## Half-space response to a sinusoidal pressure: a mask on a ribbed chuck

A fused silica mask lies on long parallel ribs, and a clamping pressure $P$ presses it down. The contact pressure is periodic across the ribs, so the lower face of the mask becomes wavy and a periodic stress reaches into the mask. How do the waviness and the stress respond when one feature of the arrangement is changed?

### Model and conventions

The coordinate $z$ points from the lower face, $z=0$, upward into the mask. The ribs run along $y$, have width $w$ and pitch $\Lambda$, and one of them is centred at $x=0$. Tensile stress is positive, and a positive $u_z$ moves the face into the mask. The mask is modelled as an isotropic, linearly elastic half-space with Young's modulus $E$ and Poisson's ratio $\nu<1/2$. The periodic part of the deformation is in plane strain, $\varepsilon_{yy}=0$.

The ribs carry the whole clamping load, and the pressure on each rib is taken as uniform, $P\Lambda/w$. With $k=2\pi/\Lambda$, the first Fourier component of the contact pressure is $p\cos kx$, where

$$p=\frac{2}{\Lambda}\int_{-w/2}^{w/2}\frac{P\Lambda}{w}\cos kx\,dx
=2P\,\frac{\sin(\pi w/\Lambda)}{\pi w/\Lambda}.$$

Thus $p$ is $2P$ times the average of $\cos kx$ over a rib. The problem is linear, so this component can be followed separately from the uniform part and the higher harmonics. All displacements and stresses below belong to it.

### The response

The Airy function

$$\phi=\frac{p}{k^2}(1+\beta kz)e^{-kz}\cos kx$$

is biharmonic and decays with depth for any constant $\beta$. The stresses $\sigma_{zz}=\partial_x^2\phi$, $\sigma_{xx}=\partial_z^2\phi$ and $\sigma_{xz}=-\partial_x\partial_z\phi$ are

$$\sigma_{zz}=-p(1+\beta kz)e^{-kz}\cos kx,$$

$$\sigma_{xx}=p(1-2\beta+\beta kz)e^{-kz}\cos kx,$$

$$\sigma_{xz}=-p(1-\beta+\beta kz)e^{-kz}\sin kx.$$

The normal stress at $z=0$ is $-p\cos kx$, as required. A frictionless face has $\sigma_{xz}=0$ at $z=0$, which gives $\beta=1$ and

$$\sigma_{zz}=-p(1+kz)e^{-kz}\cos kx .$$

Hooke's law in plane strain reads

$$\varepsilon_{zz}=\frac{1+\nu}{E}\left[(1-\nu)\sigma_{zz}-\nu\sigma_{xx}\right].$$

Since $u_z$ vanishes at great depth, $u_z(x,0)=-\int_0^\infty\varepsilon_{zz}\,dz$. For general $\beta$ this integral is

$$u_z(x,0)=\frac{(1+\nu)p}{Ek}\left[1+\beta(1-2\nu)\right]\cos kx .$$

For the frictionless face it becomes

$$u_z(x,0)=u\cos kx,\qquad u=\frac{2(1-\nu^2)p}{Ek}.$$

In this case the integral of $\sigma_{xx}$ over depth is zero. The surface displacement therefore comes from $\sigma_{zz}$ alone, with the compliance $(1-\nu^2)/E$ and the effective depth $\int_0^\infty(1+kz)e^{-kz}dz=2/k$.

### The question

In the reference state the clamping pressure is 50 kPa, the pitch is 2 mm and the rib width is 0.5 mm. The mask is 6 mm thick. The model has an assumed Young's modulus of 70 GPa and an assumed Poisson's ratio of 0.2. The quantities to be followed are the displacement amplitude $u$ and the amplitude $s$ of $\sigma_{zz}$ at the depth $d=$ 1 mm.

Predict the sign and size of the change in $u$ and $s$ for each of these changes, made one at a time from the reference state:

1. The ribs are made twice as wide at the same pitch.
2. The pitch is doubled at the same ratio $w/\Lambda$.
3. The pitch is doubled at the same rib width.
4. Poisson's ratio is raised to an assumed 0.3 at the same $E$.
5. The lower face receives a thin film that is inextensible along $x$ but perfectly flexible. It transmits the pressure unchanged and holds $u_x=0$ on the face.

### Prediction by reasoning

**Wider ribs.** The total load is unchanged, but each rib now extends further from the crest of $\cos kx$. The average of the cosine over the rib falls, and $p$ falls with it. Neither $k$ nor the elastic constants change, so $u$ and $s$ must fall by the same factor.

**Larger pitch, same ratio.** The ratio $w/\Lambda$ fixes $p$, so the pressure amplitude stays the same. The strained layer has the effective depth $2/k$, which doubles. Equal stresses at equal values of $kz$ then act over twice the depth, and $u$ doubles.

The stress at fixed $d$ also rises. The function $g(q)=(1+q)e^{-q}$ has the derivative $-qe^{-q}$, which is negative for $q>0$, and doubling the pitch halves $q=kd$. At the surface itself the stress amplitude remains $p$.

**Larger pitch, same rib width.** The effect of the previous change is present again. In addition, each rib now covers a smaller part of the period and lies closer to the crest of the cosine. Hence $p$ rises, $u$ more than doubles, and $s$ rises further than before.

**Larger Poisson's ratio.** The pressure and the in-plane stresses of the frictionless problem do not contain $\nu$, so $s$ stays the same. The displacement follows the compliance $(1-\nu^2)/E$. This compliance falls as $\nu$ grows, because the suppressed strain along the ribs calls up a stress $\sigma_{yy}$ that opposes the compression in $z$. Hence $u$ falls.

**Inextensible film.** On the frictionless face $\sigma_{xx}=\sigma_{zz}=-p\cos kx$. Hooke's law then gives $\varepsilon_{xx}$, and integration over $x$ gives

$$u_x(x,0)=-\frac{(1+\nu)(1-2\nu)p}{Ek}\sin kx .$$

The face moves toward the pressure crest at $x=0$. To prevent this, the film must exert an outward traction $\tau\sin kx$ with $\tau>0$.

Betti's reciprocal theorem gives the effect of this traction on $u_z$. Over one period, the work of the pressure on the displacement caused by the traction equals the work of the traction on the displacement caused by the pressure. The second work is negative, so the traction moves the face out of the mask where the pressure pushes it in. Hence $u$ falls.

The stress at depth falls as well. Equilibrium requires $\partial_z\sigma_{zz}=-\partial_x\sigma_{xz}$, and at the face $\sigma_{xz}=-\tau\sin kx$. At $x=0$ this gives $\partial_z\sigma_{zz}=\tau k>0$, so the compression begins to weaken at the face. Without the film its initial slope is zero.

### Prediction by calculation

The reference pressure amplitude is $p=$ 90.0 kPa. It gives $u=$ 0.786 nm and $s=$ 16.1 kPa.

**Change 1.** With $\theta=\pi w/\Lambda$ taken in the reference state, doubling $w$ multiplies $p$ by

$$\frac{\sin 2\theta}{2\theta}\,\frac{\theta}{\sin\theta}=\cos\theta .$$

Both $u$ and $s$ are multiplied by $\cos\theta=$ 0.707.

**Change 2.** The displacement is multiplied by 2. The stress is multiplied by

$$\frac{1+kd/2}{1+kd}\,e^{kd/2}=\text{2.99},$$

where $k$ is the reference value.

**Change 3.** Halving $w/\Lambda$ multiplies $p$ by $1/\cos(\theta/2)=$ 1.08. This factor multiplies both results of change 2. The displacement is then 2.16 times the reference value, and the stress is 3.23 times its reference value.

**Change 4.** With $\nu'$ for the new Poisson's ratio, the displacement is multiplied by

$$\frac{1-\nu'^2}{1-\nu^2}=\text{0.948},$$

and $s$ is unchanged.

**Change 5.** The condition $u_x=0$ on the face requires $\varepsilon_{xx}=0$ there, so $(1-\nu)\sigma_{xx}=\nu\sigma_{zz}$ at $z=0$. With the stresses above this is

$$(1-\nu)(1-2\beta)=-\nu,\qquad \beta=\frac{1}{2(1-\nu)} .$$

The traction amplitude is $\tau=(1-\beta)p=(1-2\nu)p/[2(1-\nu)]$, which is positive for $\nu<1/2$, as the reasoning demanded. Insertion of $\beta$ into the general displacement gives

$$u_{\text{film}}=\frac{(1+\nu)(3-4\nu)}{2(1-\nu)}\,\frac{p}{Ek},
\qquad
\frac{u_{\text{film}}}{u}=\frac{3-4\nu}{4(1-\nu)^2}
=1-\left[\frac{1-2\nu}{2(1-\nu)}\right]^2 .$$

The ratio is 0.859. The stress at depth $d$ is multiplied by $(1+\beta kd)/(1+kd)=$ 0.716.

With the inextensible film the stress amplitude falls steeply from the face onward, whereas the two frictionless curves start with zero slope. The curves give the amplitude of $\sigma_{zz}$ against the depth $z$ for the reference state and changes 2 and 5, all at $P=$ 50 kPa, $w/\Lambda=$ 0.25 and $\nu=$ 0.2. They share the value $p$ at the face, but at the marked depth $d$ the doubled pitch leaves by far the largest stress and the film the smallest.

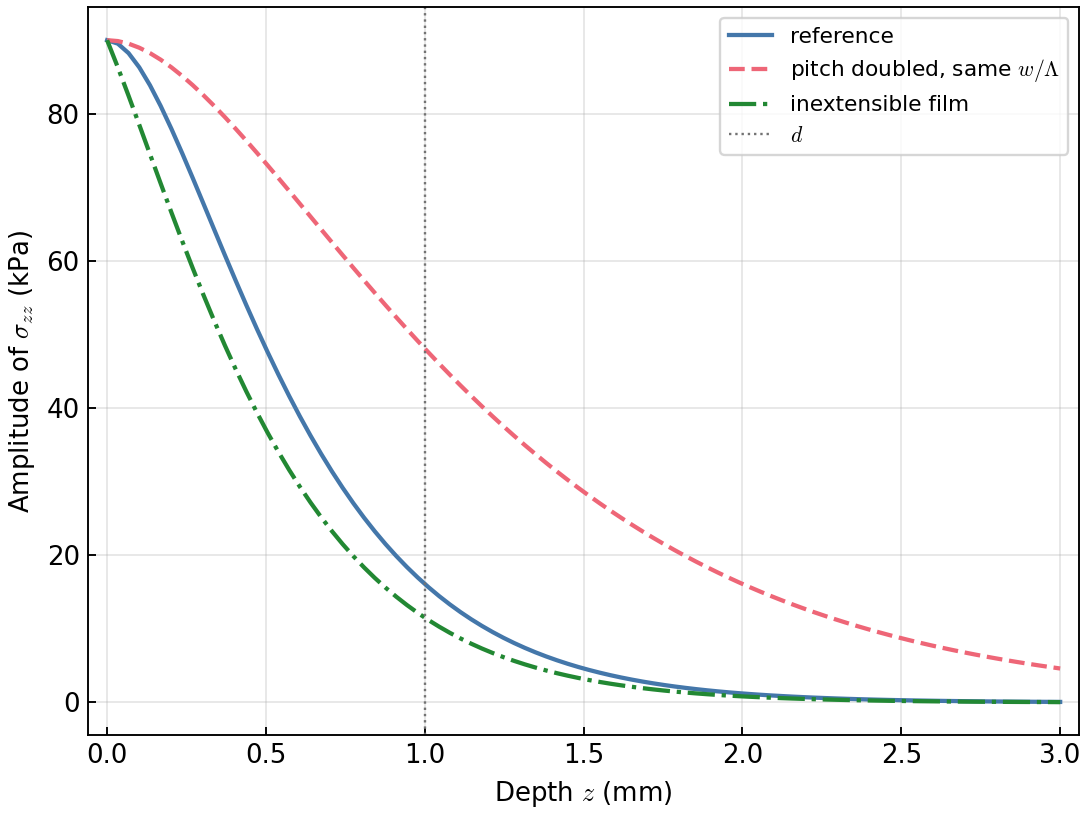

The results for the model mask are:

| State | $p$ (kPa) | $u$ (nm) | $s$ (kPa) |
|---|---:|---:|---:|
| Reference | 90.0 | 0.786 | 16.1 |
| 1. Ribs twice as wide | 63.7 | 0.556 | 11.4 |
| 2. Pitch doubled, same $w/\Lambda$ | 90.0 | 1.57 | 48.1 |
| 3. Pitch doubled, same $w$ | 97.4 | 1.70 | 52.1 |
| 4. Larger Poisson's ratio | 90.0 | 0.745 | 16.1 |
| 5. Inextensible film | 90.0 | 0.676 | 11.5 |

### The upper face

The upper face of the mask carries a uniform load and no periodic traction. The frictionless half-space solution, however, has periodic tractions on the plane $z=H$, where $H$ is the mask thickness. Their amplitudes are $p(1+kH)e^{-kH}$ in the normal direction and $p\,kHe^{-kH}$ in the tangential direction. At the doubled pitch these are 8.41 × 10⁻⁴ and 7.61 × 10⁻⁴ times $p$, both below one thousandth. At the reference pitch the normal fraction is 1.29 × 10⁻⁷. These fractions measure how closely the half-space solution meets the boundary condition on the upper face.

The five changes act through different parts of the result. Rib width acts through $p$, while pitch acts through $k$ and, at fixed rib width, also through $p$. Poisson's ratio acts through the compliance, and the film acts through the shear condition on the face. A change of Young's modulus alone would scale $u$ as $1/E$ and leave $s$ unchanged, because the tractions are prescribed.